\section*{Notes on pruned product bases and sequential summation}

Mode $i$ of $D$ modes carries a quantum number $n_i=0,1,2,\dots$ and a quantum of energy $\omega_i>0$. The energy cut $E\ge 0$ is measured from the vibrational ground level, and $E_0=\tfrac12\sum_i\omega_i$ is the harmonic zero-point energy. Costs count multiplications with dense one-mode matrices.

\subsection*{Note 1. Where the factorials come from}

\textbf{Problem.} Count the product functions with $\sum_i n_i\le b$ and compare with the direct product $n_i\le b$.

\textbf{Solution.} Introduce a slack number $n_0=b-\sum_i n_i\ge 0$. The inequality becomes $n_0+n_1+\dots+n_D=b$. Each solution is one arrangement of $b$ quanta and $D$ dividing bars in a row, so
\begin{equation}
N_b=\binom{b+D}{D}=\frac{(b+D)!}{b!\,D!}.
\end{equation}
The direct product has $(b+1)^D$ functions. Since $N_b=(b+1)(b+2)\cdots(b+D)/D!$, the ratio $N_b/(b+1)^D$ tends to $1/D!$ when $b\to\infty$ at fixed $D$.

\subsection*{Note 2. Why a volume counts functions}

\textbf{Problem.} Let $N(E)$ be the number of functions with $\sum_i n_i\omega_i\le E$. Enclose it between two volumes.

\textbf{Solution.} The region $x_i\ge0$, $\sum_i\omega_i x_i\le E$ has the volume
\begin{equation}
V(E)=\frac{E^D}{D!\,\prod_i\omega_i}.
\end{equation}
To see this, put $t_i=\omega_i x_i$, which gives the factor $1/\prod_i\omega_i$, and integrate one variable at a time with $\int_0^E (E-t)^{D-1}/(D-1)!\,dt=E^D/D!$.

Attach to each allowed $n$ the unit cube $n_i\le x_i<n_i+1$. Rounding down any point of the region gives an allowed $n$, so the cubes cover the region. Every point of a cube obeys $\sum_i\omega_i x_i\le E+\sum_i\omega_i=E+2E_0$. Hence
\begin{equation}
V(E)\le N(E)\le V(E+2E_0).
\end{equation}
Both bounds have the same leading term for $E\to\infty$. The bare volume is the lower bound, so it never overcounts.

\subsection*{Note 3. Why the shift is the zero-point energy}

\textbf{Problem.} Find the shift $a$ for which $V(E+a)$ reproduces $N(E)$ to the first two orders, in the mean over $E$ with weight $e^{-sE}$ for small $s>0$.

\textbf{Solution.} A function of excitation energy $\epsilon=\sum_i n_i\omega_i$ contributes to $N(E)$ for all $E\ge\epsilon$, which integrates to $e^{-s\epsilon}/s$. Summing the geometric series and using $1/(1-e^{-x})=x^{-1}\left(1+x/2+O(x^2)\right)$ gives
\begin{equation}
\int_0^\infty N(E)e^{-sE}dE=\frac1s\prod_i\frac1{1-e^{-s\omega_i}}
=\frac{1+sE_0+O(s^2)}{s^{D+1}\prod_i\omega_i}.
\end{equation}
The binomial expansion of the shifted volume gives
\begin{equation}
\int_0^\infty V(E+a)e^{-sE}dE=\frac{1}{s^{D+1}\prod_i\omega_i}\sum_{k=0}^{D}\frac{(as)^k}{k!}.
\end{equation}
The terms linear in $s$ agree for $a=E_0$. The improved estimate is therefore
\begin{equation}
N(E)\approx\frac{(E+E_0)^D}{D!\,\prod_i\omega_i},
\end{equation}
understood as a mean over the steps of $N(E)$. Note 6 shows what this means for a cut placed exactly on a step.

\subsection*{Note 4. Where the exponent $D+1$ comes from}

\textbf{Problem.} A factorised term $A^{(1)}\otimes\cdots\otimes A^{(D)}$ acts on a direct-product vector with $n$ functions per mode. Count the multiplications.

\textbf{Solution.} Write the product as successive sums, here for $D=3$:
\begin{equation}
c'_{ijk}=\sum_{i'}A^{(1)}_{ii'}\sum_{j'}A^{(2)}_{jj'}\sum_{k'}A^{(3)}_{kk'}\,c_{i'j'k'}.
\end{equation}
The innermost sum is done first and stored. Each step produces $n^D$ numbers, each from $n$ products, and there are $D$ steps:
\begin{equation}
C_{\mathrm{seq}}=D\,n^{D+1},\qquad C_{\mathrm{dense}}=n^{2D}.
\end{equation}
The second count is for the assembled $n^D\times n^D$ matrix. Sequential summation needs fewer multiplications when $D<n^{D-1}$. With unequal lengths $n_i$ the same argument gives $C_{\mathrm{seq}}=\left(\prod_i n_i\right)\sum_i n_i$. A sum of $K$ factorised terms, each treated separately, costs at most $K$ times as much.

\subsection*{Note 5. Why one may not prune between the steps}

\textbf{Problem.} Take two modes, the pruned basis $n_1+n_2\le1$ and the term $q_1q_2$ with $q=(a+a^\dagger)/\sqrt2$. Compare its matrix elements with those found when every intermediate vector is cut back to the pruned basis. Let $q_1$ act first.

\textbf{Solution.} With $\langle1|q|0\rangle=\langle0|q|1\rangle=1/\sqrt2$, the correct elements are
\begin{equation}
\langle1,0|q_1q_2|0,1\rangle=\langle0,1|q_1q_2|1,0\rangle=\tfrac12 .
\end{equation}
Now cut after $q_1$. From $|0,1\rangle$ it leads to $|1,1\rangle$, which lies outside the basis and is deleted, so the first element becomes 0. From $|1,0\rangle$ the path runs through $|0,0\rangle$, which is kept, so the second element stays $\tfrac12$. The cut has destroyed the symmetry of the matrix.

The cure is to restrict old (primed) and new (unprimed) indices separately. An intermediate number is stored if its old indices can be completed to an allowed input function and its new indices to an allowed output function. No path between allowed functions is then lost.

\subsection*{Note 6. The polyads of H$_2$O}

\textbf{Problem.} For H$_2$O keep all functions with $2v_1+v_2+2v_3\le P$, where $P$ is an integer. Find the basis size, explain the shift that the volume formula needs, and find the cost of one factorised term for even $P$. Evaluate for $P=$ 20.

\textbf{Solution.} \emph{Size.} The weights $(2,1,2)$ define the cut in units of one bending quantum. Let $m=v_1+v_3$ and let $p$ be the integer part of $P/2$. There are $m+1$ pairs $(v_1,v_3)$ for each $m$, and $v_2$ runs from 0 to $P-2m$:
\begin{equation}
N=\sum_{m=0}^{p}(m+1)(P-2m+1)=(p+1)(p+2)\left[\frac{P+1}{2}-\frac{2p}{3}\right].
\end{equation}
With $y=P+3$ this becomes
\begin{equation}
N=\frac{y^3-y}{24}\ \ (P\ \text{even}),\qquad N=\frac{y^3-4y}{24}\ \ (P\ \text{odd}).
\end{equation}

\emph{Shift.} The weights give $E_0=5/2$ and $D!\prod_i\omega_i=24$. The count is constant for $P\le E<P+1$, so the mean rule of Note 3 is to be read at the midpoint $E=P+\tfrac12$. The total shift is $\tfrac12+\tfrac52=3$, and $(P+3)^3/24$ indeed leaves no error of order $y^2$. With the zero-point shift alone, $(y-\tfrac12)^3/24$ falls short by $y^2/16$ in leading order.

For $P=$ 20 the bare volume gives 333.3, the zero-point shift 474.6, and the midpoint shift 507.0. The count itself is 506.

\emph{Cost.} Let $P=2p$. The number of pairs with $2v_1+v_2\le P$ is $\sum_{v_1=0}^{p}(2p-2v_1+1)=(p+1)^2$, and the same holds for $(v_3,v_2)$. Sum over $v_1'$, then $v_2'$, then $v_3'$, with the index rule of Note 5:
\begin{itemize}
\item Step 1 combines each of the $N$ input functions with $p+1$ values of $v_1$, which takes $(p+1)N$ multiplications.
\item Step 2 combines each allowed old pair $(v_2',v_3')$ with each allowed new pair $(v_1,v_2)$, which takes $(p+1)^4$.
\item Step 3 combines each of the $N$ output functions with $p+1$ values of $v_3'$, which takes $(p+1)N$.
\end{itemize}
Inserting $N=(p+1)(p+2)(2p+3)/6$ gives
\begin{equation}
C_{\mathrm{pr}}=2(p+1)N+(p+1)^4=\frac{(p+1)^2(5p^2+13p+9)}{3}.
\end{equation}
Each of the two intermediate arrays holds $(p+1)^3$ numbers, which tends to $3N$ for large $p$.

The direct product with the same largest quantum numbers has lengths $p+1$, $2p+1$ and $p+1$. By Note 4 its sequential cost is $(p+1)^2(2p+1)(4p+3)$. For $P=$ 20:

\begin{center}
\begin{tabular}{lrrr}
Basis & Functions & Dense product & Sequential sums\\ \hline
Pruned & 506 & 256036 & 25773\\
Direct product & 2541 & 6456681 & 109263
\end{tabular}
\end{center}

Pruning and sequential summation thus work together: the pruned sequential product needs fewer multiplications than the other three entries, and fewer than the direct-product sequence by a factor of 4.24. For $p\to\infty$ the pruned basis keeps $1/6$ of the direct-product functions, while its sequential cost tends to $5/24$ of the direct-product cost. The cost falls by less than the size because the intermediate arrays reach beyond the pruned basis.

Dense products are compared with sequential sums, in both the pruned and the direct-product basis, by plotting the multiplications for one factorised term against $P$ at fixed weights $(2,1,2)$; the lines continue the formulas for even $P$ between their points. The pruned sequential product is the cheapest of the four from $P=4$ on, while at $P=2$ the dense pruned matrix still costs less. Pruning alone at first needs fewer multiplications than sequential summation alone, but its steeper curve crosses the direct-product sequence as $P$ grows.

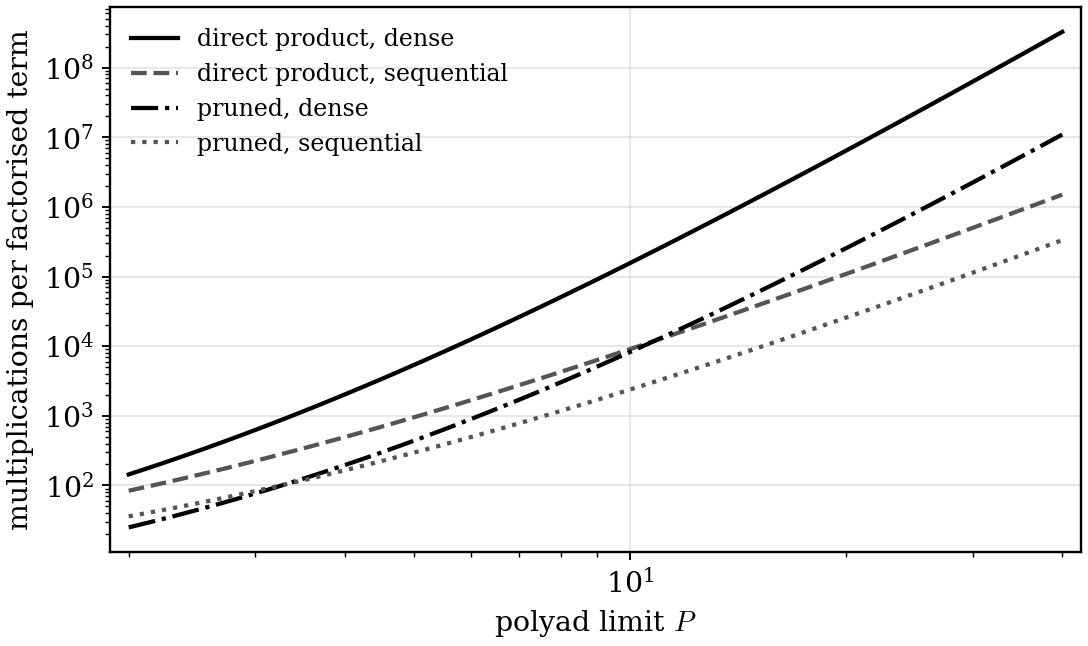

